Dear colleague,

The level of a transition metal can serve as a common energy mark for two hosts when three conditions hold: charging on the metal is stiff, the dangling-bond energy is common to both hosts, and the metal–ligand coupling is the same in both. Below I derive this for a defect molecule, follow each parameter to its limits, and apply the result to an Fe-like impurity in a model AlGaAs alloy.

## The model and its variables

The impurity's $t_2$ orbitals couple to the $t_2$ combinations of the four surrounding dangling bonds. Three orbital components and two spins make six channels. In each channel a $d$ orbital at $E_d$ meets a dangling-bond orbital at $E_{DB}$ through a coupling $V>0$. The $e$ electrons are held fixed. Let $m$ be the mean number of $t_2$ electrons on the metal, and take the mean-field law

$$E_d=\varepsilon_0+U(m-n_0),\qquad D=\varepsilon_0-E_{DB},$$

with $U>0$ and no other Coulomb term. The count $n_0$ is the one at which the metal is locally neutral.

With $a$ antibonding electrons, $a$ channels are full and $6-a$ channels hold one electron each. A full channel puts one electron on the metal and gains no coupling energy. An open channel with $d$ weight $q$ gains at most $2\sqrt{q(1-q)}\,V$. This function is concave, so equal weights $q=(m-a)/(6-a)$ are best at given $m$. The total energy, apart from terms common to all charge states, is therefore

$$\mathcal E_a(m)=(6+a)E_{DB}+Dm+\tfrac U2(m-n_0)^2-2\sqrt{(6-m)(m-a)}\,V .$$

It is convex in $m$ and has one minimum, at $m_a$. The charge transition level is $E=\mathcal E_{a+1}(m_{a+1})-\mathcal E_a(m_a)$, and I write $\Lambda=E-E_{DB}$.

**Dimensional analysis.** $\Lambda$ depends on three energies, $V$, $U$ and $D$, hence $\Lambda/V$ depends on two ratios and the counts. Completing the square gives

$$Dm+\tfrac U2(m-n_0)^2=\tfrac U2(m-\nu)^2+\text{const},\qquad \nu=n_0-\frac DU .$$

The constant is the same for both charge states and cancels. The natural variables are thus $u=U/V$ and the preferred charge $\nu$.

## Stiff charging: the pinned level

Let $a+1<\nu<6$ and $u\to\infty$ at fixed $\nu$. Then $m\to\nu$ in both charge states, and

$$\Lambda\to V\varphi(\nu),\qquad \varphi(\nu)=2\sqrt{6-\nu}\left(\sqrt{\nu-a}-\sqrt{\nu-a-1}\right).$$

For the correction, define

$$\delta_a=\frac{6+a-2\nu}{\sqrt{(6-\nu)(\nu-a)}} .$$

The coupling energy has slope $-V\delta_a$ at $m=\nu$. Minimising this slope against the quadratic charging term lowers $\mathcal E_a$ by $V^2\delta_a^2/(2U)$, so

$$\Lambda=V\varphi(\nu)+\frac{V^2}{2U}\left(\delta_a^2-\delta_{a+1}^2\right)+O(V^3/U^2).$$

The minimum condition also reads $E_d-E_{DB}\to V\delta_a$. The preferred charge $\nu$ thus fixes the separation of the two orbitals, with one value for each charge state.

If instead $D$ is held fixed as $U\to\infty$, then $\nu\to n_0$. With $\varphi'=\delta_a-\delta_{a+1}$, and all functions taken at $n_0$,

$$\Lambda=V\varphi+\frac{V(\delta_{a+1}-\delta_a)D}{U}+\frac{V^2(\delta_a^2-\delta_{a+1}^2)}{2U}+O(1/U^2).$$

The metal's own orbital energy has dropped to order $1/U$. This is the pinning to $E_{DB}$.

**Crossover in $U$ or $V$.** The coupling energy has curvature $\kappa_aV$ at $m=\nu$, where

$$\kappa_a=\frac{(6-a)^2}{2\,[(6-\nu)(\nu-a)]^{3/2}} .$$

Keeping it replaces $U$ by $U+\kappa_aV$ in the energy lowering. The crossover at given $\nu$ is therefore $U\simeq\kappa V$, or equivalently $V\simeq U/\kappa$, with the larger of $\kappa_a$ and $\kappa_{a+1}$.

## Soft charging and strong coupling

At $U=0$, with $D$ and $V$ fixed, the added electron enters the antibonding orbital. Its $d$ weight is

$$w=\frac12\left(1+\frac{D}{\sqrt{D^2+4V^2}}\right).$$

The metal charge before the addition is $m_a=a+(6-a)(1-w)$, and it rises by $w$. Because the energy is stationary in $m$, the first-order effect of $U$ is the charging term evaluated at these charges:

$$\Lambda=\frac D2+\sqrt{\frac{D^2}{4}+V^2}+Uw\left(m_a+\frac w2-n_0\right)+O(U^2).$$

Here the level follows $D$ with slope $w$, so the metal's identity enters at leading order.

For $V\to\infty$ at fixed $D$ and $U$, $w\to1/2$ and

$$\Lambda=V+\frac D2+\frac U2\left(\frac{6+a}{2}+\frac14-n_0\right)+O(1/V).$$

The opposite limit, $V\to0$ inside the window $a+1<\nu<6$, is the pinned formula again. The coefficient of $V$ thus changes from $\varphi(\nu)$ to 1.

## How far the metal's orbital energy may move

The window for $\nu$ is a window for $D$:

$$U(n_0-6)<D<U(n_0-a-1).$$

Its width is $(5-a)U$. Across it the pinned level rises from zero to $2\sqrt{5-a}\,V$, so the mean slope of the level against $D$ is $(2/\sqrt{5-a})\,V/U$. Outside the window, small occupations of electrons or holes give the following limits, with $L_j=D-U(n_0-j)$.

| Range of $D$ | $\Lambda$ with leading correction |
|---|---|
| $D\to-\infty$ | $V^2/[-D-U(6-n_0)]$ |
| $U(n_0-a-1)<D<U(n_0-a)$, $V\ll U$ | $\tfrac U2(a+1-\nu)^2+2\sqrt{(6-\nu)(\nu-a)}\,V$ |
| $D\to+\infty$ | $D-U(n_0-a-\tfrac12)+V^2\left[\frac{6-a}{L_a}-\frac{5-a}{L_{a+1}}\right]$ |

In the first row the $d$ channels are full and the added electron goes to the ligands. In the last row it goes to the metal. In the middle row the initial state is still pinned, while the final state has reached its smallest possible metal charge.

The lower edge, $\nu=6$, is rounded. With $r=6-m$ small, the energy to minimise is $Ur^2/2-2\sqrt{(6-a)r}\,V$. Its minimum lies at $r=[(6-a)V^2/U^2]^{1/3}$ and has energy $-\tfrac{3}{2}\,Ur^2$. Hence, for $U\gg V$,

$$\Lambda_{\rm edge}=\frac32\,\frac{V^{4/3}}{U^{1/3}}\left[(6-a)^{2/3}-(5-a)^{2/3}\right].$$

The rounding extends over $\Delta D\sim Ur=[(6-a)UV^2]^{1/3}$.

## The reference rule and its two errors

Let $y_H=E(H)-E_v(H)$ be the level measured from the valence-band edge of host $H$. Place both hosts on one absolute energy scale. Then, by definition,

$$E_v(B)-E_v(A)=y_A-y_B+[E(B)-E(A)].$$

Suppose that from $A$ to $B$ the dangling-bond energy moves by $\beta$ and the coupling by $\delta V$, while $\varepsilon_0$, $U$ and the counts stay fixed. Then $D$ moves by $-\beta$. Stationarity in $m$ gives, to first order,

$$E(B)-E(A)=(1-\sigma)\beta+\tau\,\delta V,$$

$$\sigma=m_{a+1}-m_a,\qquad \tau=2\sqrt{(6-m_a)(m_a-a)}-2\sqrt{(6-m_{a+1})(m_{a+1}-a-1)} .$$

Here $\sigma$ is the part of the added electron that resides on the metal. In the pinned regime it is $(\delta_{a+1}-\delta_a)V/U$ to leading order, and $\tau\to\varphi$.

If $\beta=\delta V=0$, the bracket vanishes and

$$E_v(B)-E_v(A)=[E-E_v](A)-[E-E_v](B),$$

whatever the metal.

Similar $V$ alone gives less. With $\delta V=0$ but $\beta\ne0$, different metals in the pinned regime still agree on $y_A-y_B$ up to terms of order $\beta V/U$. What they agree on is the valence-band offset minus $\beta$. Agreement between such metals therefore does not test the alignment of $E_{DB}$.

## Numbers for Fe across the alloy

The following inputs are assumed, and the results belong to the model. I take $V=$ 0.5 eV, $U=$ 8 eV, $D=$ 1 eV, $a=$ 3 and $n_0=$ 5. This gives:

- **Preferred charge:** $\nu=$ 4.88, inside the window from 4 to 6.
- **Window in $D$:** from −8 to 8 eV, with a rounding scale of 1.82 eV at the lower edge.
- **Crossovers:** $U\simeq$ 1.02 eV at the assumed $V$, or $V\simeq$ 3.91 eV at the assumed $U$, both at this $\nu$.
- **Level above $E_{DB}$:** 460.2 meV from the leading term, 463.4 meV with the first correction, and 463.2 meV from the full minimisation.
- **Added electron:** a fraction $\sigma=$ 0.0435 resides on the metal.

A second model impurity with the same counts but $D=$ −1 eV has its level at 382.4 meV. The orbital energy has moved by 2 eV and the level by 80.8 meV, less than a tenth as much.

The plot below shows the level $\Lambda$ from the full minimisation against $D$, for $U=$ 8 eV and for softer charging with $U=$ 3 eV and 1 eV, at fixed $V=$ 0.5 eV, $a=$ 3 and $n_0=$ 5. At the largest $U$ the level rises only slowly over the whole range, whereas with softer charging it climbs steeply once $D$ is large and positive. The vertical lines mark the two model impurities.

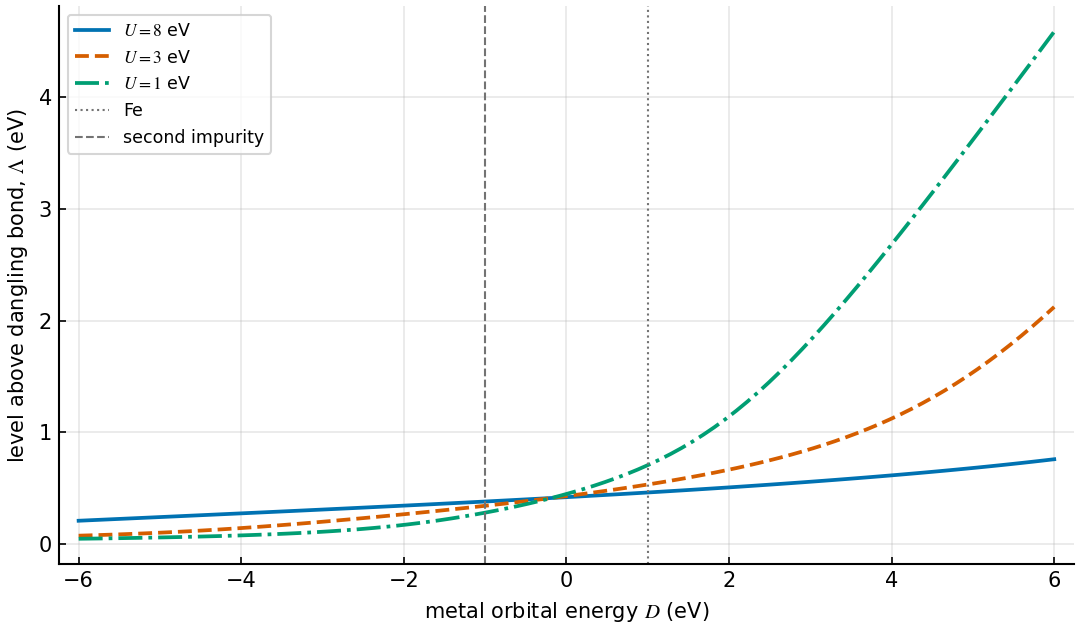

For the alloy, assume Fe levels above the valence-band edge as in the second column. The third column applies the rule with $x=0$ as host $A$.

| Al fraction $x$ | $E-E_v$ (eV) | $E_v(x)-E_v(0)$ (meV) |
|---|---|---|
| 0 | 0.60 | 0 |
| 0.2 | 0.70 | -100 |
| 0.4 | 0.80 | -200 |

The valence-band edge falls as $x$ rises, because the level recedes from it. At $x=0$ the model places $E_{DB}$ at 0.137 eV above the edge.

Now relax the two alignment conditions at $x=$ 0.4. Let $\beta=$ 20 meV and $\delta V=$ 5 meV, both assumed. The Fe level then moves by 23.8 meV on the absolute scale, and the offset becomes -176.2 meV. The second impurity, with the same $\delta V$, would give an uncorrected offset differing from that of Fe by 0.62 meV, less than a tenth of the shift that both have missed.

The linear formula also shows where the rule loses its meaning, namely where the error equals the offset itself. At $x=$ 0.4 that requires $|\beta|=$ 209 meV with $\delta V=0$, or $|\delta V|/V=$ 42.9 percent with $\beta=0$. If $\delta V$ is the same for two metals, their uncorrected offsets differ by $(\tau_1-\tau_2)\,\delta V-(\sigma_1-\sigma_2)\,\beta$ to first order, and in the pinned regime both $\sigma$ values are of order $V/U$. The shift $\beta$ needs an independent determination of the dangling-bond alignment, since its effect on that difference is reduced to order $V/U$.